# Counting escapes on a ruler

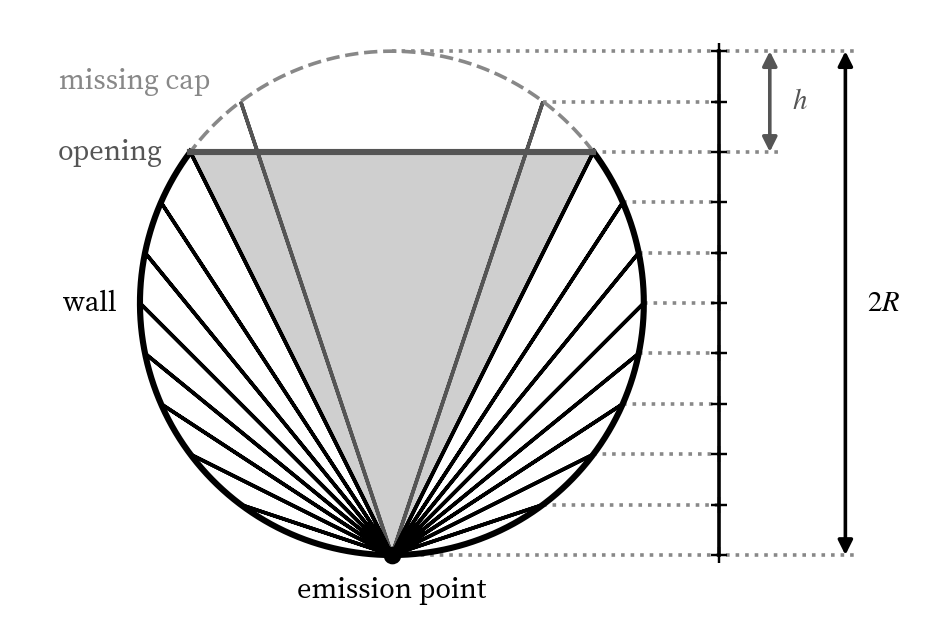

## Exercise

The drawing is a section through a hollow sphere of radius $R$ with a cap of height $h$ cut off. Molecules enter through the opening, fly straight between impacts and never react. At each impact the wall re-emits them diffusely: a fraction $\sin^2\theta$ leaves within angle $\theta$ of the inward normal. Rotate the rays about the vertical axis to form cones.

1. Which receives more molecules from the emission point: the cone inside the two grey rays, or the thin shell between the cone reaching the sphere's widest level and the next cone above it?
2. How many wall impacts does a molecule make on average per visit?

## Solution

**1.** A ray at angle $\theta$ has length $2R\cos\theta$ inside the full sphere, so it ends at height $z=2R\cos^2\theta$. Hence

$$\sin^2\theta=1-\frac{z}{2R}.$$

Equal steps on the ruler therefore mean equal shares of molecules. Both regions span one step: they tie, despite their different angular widths.

**2.** The ruler has ten steps, two of them within $h$. The escape chance is $q=2/10=1/5$.

Bands of equal height on a sphere also have equal area, so landings are uniform over the full sphere. By symmetry, every wall point gives the same $q$. The first impact is certain; each later one follows with probability $4/5$:

$$N=1+\tfrac45+\left(\tfrac45\right)^2+\dots=\frac1q=5.$$